\section*{Charge-noise dephasing in a micromagnet gradient: solution key}

\subsection*{Question}
An electron spin qubit sits in a harmonic dot of mass $m$ and angular frequency $\omega_0$. A micromagnet gives the field along the quantisation axis a gradient $b$, and the electric field at the dot fluctuates slowly.
\begin{enumerate}
\item[(a)] Separate the motion driven by the electric field from the rest of the Hamiltonian.
\item[(b)] Find the phase of the spin coherence for one noise record.
\item[(c)] Relate the spectrum $S_\omega$ of the qubit frequency to the spectrum $S_E$ of the electric field, and show that slow noise gives
\begin{equation}
S_\omega=\left[\frac{g\mu_B b e}{\hbar m\omega_0^2}\right]^2 S_E .
\label{target}
\end{equation}
\item[(d)] Confirm the conversion factor from the energy levels in a constant electric field.
\item[(e)] Derive the decay of the coherence for Gaussian noise with a $1/|\omega|$ spectrum.
\item[(f)] Evaluate the dephasing time for a model dot in isotopically enriched silicon.
\end{enumerate}

\subsection*{Premises and conventions}
\begin{enumerate}
\item The electron moves along the line $y=z=0$ in a single valley state, with coordinate $x$ and momentum $p$. The model contains no nuclear spins, which is how it represents isotopic enrichment.
\item The magnetic field is $\mathbf B=(bz,\,0,\,B_0+bx)$. Its divergence vanishes, and so does its curl, because $\partial_zB_x-\partial_xB_z=b-b=0$. On the line $z=0$ it points along $z$ and has the value $B_0+bx$. It is constant in time.
\item The electron has charge $-e$ with $e>0$. The Zeeman energy is $+\tfrac12 g\mu_B B_z\sigma_z$ with $g>0$, and $s=\pm1$ denotes the eigenvalue of $\sigma_z$. The factor $g$ does not depend on the electric field.
\item $E(t)$ is the $x$ component of the electric field acting on the electron. It is uniform across the dot, classical, stationary and Gaussian, with zero mean. Its spectrum vanishes outside the band $\omega_l\le|\omega|\le\omega_h$, where $0<\omega_l<\omega_h<\omega_0$. Slow noise means the limit $\omega_h/\omega_0\to0$.
\item Spectra are two-sided in angular frequency. For a stationary quantity $Y$ of zero mean,
\begin{equation}
C_Y(\tau)=\langle Y(t+\tau)Y(t)\rangle,\qquad
S_Y(\omega)=\int_{-\infty}^{\infty}C_Y(\tau)e^{i\omega\tau}d\tau,\qquad
C_Y(0)=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}S_Y(\omega).
\label{conv}
\end{equation}
\item At $t=0$ the qubit is prepared with the electron following the noise. Part (b) writes this state explicitly.
\end{enumerate}

A field $E$ exerts the force $-eE$ on the electron, so the potential energy is $+eEx$. The Hamiltonian is therefore
\begin{equation}
H=\frac{p^2}{2m}+\frac{m\omega_0^2x^2}{2}+eE(t)x+\frac{g\mu_B}{2}(B_0+bx)\sigma_z .
\label{ham}
\end{equation}

\subsection*{(a) Separating the driven motion}
Let $X(t)$ be the stationary solution of the classical equation
\begin{equation}
\ddot X+\omega_0^2X=-\frac{e}{m}E(t)
\label{newton}
\end{equation}
whose spectrum lies in the noise band. It exists because each Fourier component of $E$ has a frequency below $\omega_0$, so that division by $\omega_0^2-\omega^2$ is allowed. It is unique because the difference of two solutions oscillates at $\omega_0$, which lies outside the band.

Set $P=m\dot X$ and write the state as $|\psi\rangle=D|\chi\rangle$ with
\begin{equation}
D=e^{A},\qquad A=\frac{i}{\hbar}(Px-Xp).
\end{equation}
From $[x,p]=i\hbar$ follow $[x,A]=X$ and $[p,A]=P$. Both commutators are numbers, so the expansion of $e^{-A}(\cdot)e^{A}$ ends after the first commutator:
\begin{equation}
D^\dagger xD=x+X,\qquad D^\dagger pD=p+P .
\end{equation}
The Schr\"odinger equation for $|\chi\rangle$ has the Hamiltonian $H'=D^\dagger HD-i\hbar D^\dagger\dot D$. Since $[\dot A,A]$ is also a number,
\begin{equation}
-i\hbar D^\dagger\dot D=-i\hbar\left(\dot A+\tfrac12[\dot A,A]\right)=\dot Px-\dot Xp+\text{number}.
\end{equation}
Now collect the terms linear in $p$ and $x$ that do not contain the spin:
\begin{equation}
p\left(\frac Pm-\dot X\right)+x\left(m\omega_0^2X+eE+\dot P\right)=0 .
\end{equation}
The first bracket vanishes by the definition of $P$, the second by \eqref{newton}. With the abbreviations
\begin{equation}
\omega_s=\frac{g\mu_BB_0}{\hbar},\qquad \kappa=\frac{g\mu_Bb}{2},\qquad
\delta\omega(t)=\frac{g\mu_Bb}{\hbar}X(t),
\label{dw}
\end{equation}
the transformed Hamiltonian is
\begin{equation}
H'=\frac{p^2}{2m}+\frac{m\omega_0^2x^2}{2}+\kappa x\sigma_z
+\frac{\hbar}{2}\left[\omega_s+\delta\omega(t)\right]\sigma_z+c(t),
\label{hprime}
\end{equation}
where $c(t)$ is a number common to both spin states. The electric field now enters through $c(t)$ and through a shift of the spin frequency. This shift is the Zeeman frequency difference over the driven displacement $X$.

\subsection*{(b) Phase of the coherence}
The operator $\sigma_z$ commutes with $H'$, so each value of $s$ can be treated separately. Completing the square gives
\begin{equation}
\frac{m\omega_0^2x^2}{2}+s\kappa x=\frac{m\omega_0^2}{2}\left(x+\frac{s\kappa}{m\omega_0^2}\right)^2-\frac{\kappa^2}{2m\omega_0^2},
\end{equation}
because $s^2=1$. The orbital ground state $|0_s\rangle$ is centred at $-s\kappa/(m\omega_0^2)$. Its orbital energy $\hbar\omega_0/2-\kappa^2/(2m\omega_0^2)$ is the same for both spins. The preparation of premise 6 is
\begin{equation}
|\psi(0)\rangle=D(0)\left(a_+|{+}\rangle|0_+\rangle+a_-|{-}\rangle|0_-\rangle\right).
\end{equation}
The time-dependent term in \eqref{hprime} commutes with the rest of $H'$. Hence, up to a phase common to both branches, the amplitudes evolve as
\begin{equation}
a_s\;\to\;a_s\,e^{-is[\omega_st+\varphi(t)]/2},\qquad \varphi(t)=\int_0^t\delta\omega(t')\,dt' .
\end{equation}
The spin coherence $r$ is the $+-$ element of the density matrix after the trace over the orbital motion. The operator $D$ acts on the orbital motion and not on the spin, so the cyclic property of the trace removes it:
\begin{equation}
r(t)=a_+a_-^*\langle0_-|0_+\rangle e^{-i\omega_st-i\varphi(t)} .
\label{coh}
\end{equation}
The overlap follows from two Gaussians $\propto e^{-x^2/(2\ell^2)}$ with $\ell^2=\hbar/(m\omega_0)$ and separation $d=2\kappa/(m\omega_0^2)$:
\begin{equation}
\langle0_-|0_+\rangle=e^{-d^2/(4\ell^2)} .
\end{equation}
It depends neither on time nor on the noise, so it cancels from $r(t)/r(0)$. The decay of the coherence comes from averaging $e^{-i\varphi}$.

\subsection*{(c) Spectrum of the qubit frequency}
Multiply \eqref{newton} at time $t+\tau$ by the same equation at time $t$ and average. Stationarity gives $\langle\ddot X(t+\tau)X(t)\rangle=\langle X(t+\tau)\ddot X(t)\rangle=C_X''(\tau)$ and $\langle\ddot X(t+\tau)\ddot X(t)\rangle=C_X''''(\tau)$. Therefore
\begin{equation}
C_X''''+2\omega_0^2C_X''+\omega_0^4C_X=\frac{e^2}{m^2}C_E .
\end{equation}
Under the transform \eqref{conv} each pair of derivatives becomes a factor $-\omega^2$. The left side turns into $(\omega^4-2\omega_0^2\omega^2+\omega_0^4)S_X=(\omega_0^2-\omega^2)^2S_X$. By \eqref{dw}, $S_\omega=(g\mu_Bb/\hbar)^2S_X$, and so
\begin{equation}
S_\omega(\omega)=\frac{K^2S_E(\omega)}{(1-\omega^2/\omega_0^2)^2},\qquad
K=\frac{g\mu_Bbe}{\hbar m\omega_0^2}.
\label{full}
\end{equation}
In the noise band $|\omega|\le\omega_h<\omega_0$, which gives the bounds
\begin{equation}
K^2S_E\;\le\;S_\omega\;\le\;\frac{K^2S_E}{(1-\omega_h^2/\omega_0^2)^2}.
\label{bounds}
\end{equation}
For slow noise, $\omega_h/\omega_0\to0$, the two bounds coincide and \eqref{target} is proved. In the same limit \eqref{newton} reduces to
\begin{equation}
X=-\frac{eE}{m\omega_0^2},\qquad \delta\omega=-KE .
\label{adiab}
\end{equation}
The electron follows the moving minimum of the potential. The minus sign expresses that a negative charge moves against the field, and it drops out of the spectrum, which is quadratic in $K$. Relation \eqref{target} keeps its form under any other normalisation of spectra that is applied to both sides alike.

\subsection*{(d) Check with energy levels in a constant field}
For constant $E$ the potential in \eqref{ham} for spin $s$ is $m\omega_0^2x^2/2+(eE+s\kappa)x$ plus the constant $s\hbar\omega_s/2$. Completing the square gives the lowest level
\begin{equation}
\mathcal E_s=\frac{s\hbar\omega_s}{2}+\frac{\hbar\omega_0}{2}-\frac{(eE+s\kappa)^2}{2m\omega_0^2}.
\end{equation}
In the difference the squares of $eE$ and of $\kappa$ cancel, and the cross terms add:
\begin{equation}
\frac{\mathcal E_+-\mathcal E_-}{\hbar}=\omega_s-\frac{2eE\kappa}{\hbar m\omega_0^2}
=\omega_s-\frac{g\mu_Bbe}{\hbar m\omega_0^2}E=\omega_s-KE .
\end{equation}
This agrees with \eqref{adiab} in magnitude and sign. The shift is linear in $E$ at any field strength within the harmonic model with a uniform gradient.

\subsection*{(e) Decay of the coherence}
The phase $\varphi$ is a linear functional of the Gaussian process $E$, hence a Gaussian variable of zero mean. For such a variable $\langle e^{-i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}$. The normalised coherence is thus
\begin{equation}
\frac{|\langle r(t)\rangle|}{|r(0)|}=e^{-\chi(t)},\qquad \chi(t)=\tfrac12\langle\varphi^2(t)\rangle .
\end{equation}
Insert the inverse transform of $S_\omega$ into the double time integral for $\langle\varphi^2\rangle$. The spectrum is even in $\omega$, and
\begin{equation}
\int_0^t\!\!\int_0^t\cos[\omega(t_1-t_2)]\,dt_1dt_2=\left[\frac{\sin(\omega t/2)}{\omega/2}\right]^2 ,
\end{equation}
so that
\begin{equation}
\chi(t)=\frac12\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S_\omega(\omega)\left[\frac{\sin(\omega t/2)}{\omega/2}\right]^2 .
\label{chi}
\end{equation}

\paragraph{Quasi-static limit.} From $z^2/2-z^4/24\le1-\cos z\le z^2/2$ with $z=\omega t$ follows
\begin{equation}
t^2\left(1-\frac{\omega^2t^2}{12}\right)\le\left[\frac{\sin(\omega t/2)}{\omega/2}\right]^2\le t^2 .
\end{equation}
Let $\sigma_E^2=C_E(0)$ be the variance of the field. Combining these bounds with \eqref{bounds} gives
\begin{equation}
\frac{K^2\sigma_E^2t^2}{2}\left(1-\frac{\omega_h^2t^2}{12}\right)\le\chi(t)\le\frac{K^2\sigma_E^2t^2}{2}\,\frac{1}{(1-\omega_h^2/\omega_0^2)^2}.
\label{chibounds}
\end{equation}
When $\omega_ht\to0$ and $\omega_h/\omega_0\to0$, the exponent tends to $\chi=K^2\sigma_E^2t^2/2$. The decay is Gaussian in time, and the exponent reaches 1 at
\begin{equation}
T_2^*=\frac{\sqrt2}{K\sigma_E}=\frac{\sqrt2\,\hbar m\omega_0^2}{g\mu_Bbe\,\sigma_E}\qquad(b>0).
\label{t2}
\end{equation}

\paragraph{Spectrum $1/|\omega|$.} Let $S_E=A_E/|\omega|$ in the band $\omega_l\le|\omega|\le\omega_h$. The positive and negative frequencies contribute equally to \eqref{conv}:
\begin{equation}
\sigma_E^2=2\int_{\omega_l}^{\omega_h}\frac{d\omega}{2\pi}\frac{A_E}{\omega}=\frac{A_E}{\pi}\ln\frac{\omega_h}{\omega_l}.
\label{var}
\end{equation}
The constant $A_E$ has the unit of a squared electric field.

\subsection*{(f) Numerical illustration}
Consider a model dot in isotopically enriched silicon, with nuclear spins left out as in premise 1. All of its parameters are assumed:
\begin{itemize}
\item mass $m$ equal to 0.2 free-electron masses, and $g$ equal to 2;
\item orbital energy $\hbar\omega_0$ of 1 meV;
\item field gradient $b$ of 0.1 mT/nm;
\item noise constant $A_E$ of 10 V$^2$/m$^2$, with band edges $\omega_l/2\pi$ at 0.01 Hz and $\omega_h/2\pi$ at 1 kHz.
\end{itemize}

\paragraph{Field and displacement.} Equation \eqref{var} gives an rms field $\sigma_E$ of 6.05 V/m. By \eqref{adiab} the rms displacement $e\sigma_E/(m\omega_0^2)$ is 2.31 pm.

\paragraph{Frequency.} The conversion factor $K$ is 6.70 rad/ms per V/m. The rms fluctuation $K\sigma_E$ of the qubit angular frequency is therefore 40.6 rad/ms.

\paragraph{Dephasing time.} Equation \eqref{t2} gives
\begin{equation}
T_2^*=\text{34.9 \textmu s}.
\end{equation}

\paragraph{Check of the limits.} At $t=T_2^*$ the finite-time correction in \eqref{chibounds} is at most $\omega_h^2T_2^{*2}/12$, which is 0.40 percent. The ratio $\omega_h^2/\omega_0^2$ that controls the response of the dot is smaller than this. Numerical integration of \eqref{chi} with the full spectrum \eqref{full} gives $\chi(T_2^*)$ equal to 0.99983, in place of the quasi-static value 1.

The dephasing time belongs to the model with the assumed parameters. By \eqref{t2}, at fixed $m$, $g$ and $\sigma_E$, doubling the orbital frequency multiplies $T_2^*$ by 4, and doubling the gradient halves it.

The orbital energy $\hbar\omega_0$ is varied in the plot of $T_2^*$ from \eqref{t2}, for gradients $b$ of 0.1, 0.2 and 0.4 mT/nm, with $m$ fixed at 0.2 free-electron masses, $g$ at 2 and $\sigma_E$ at 6.05 V/m. On logarithmic axes the curves are parallel straight lines of slope 2, and a larger gradient shifts the line down.

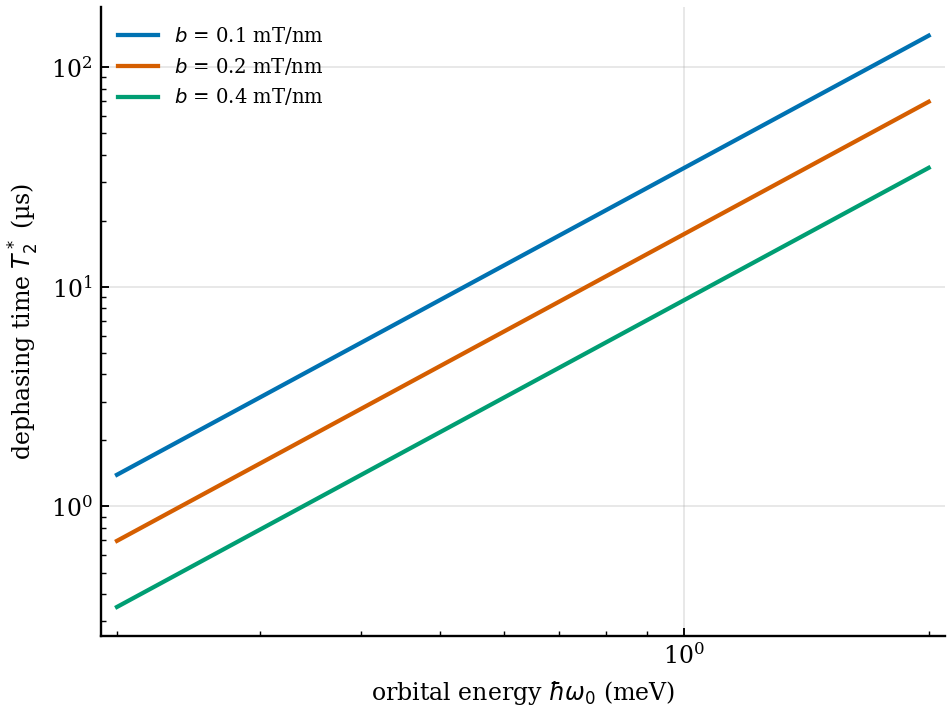

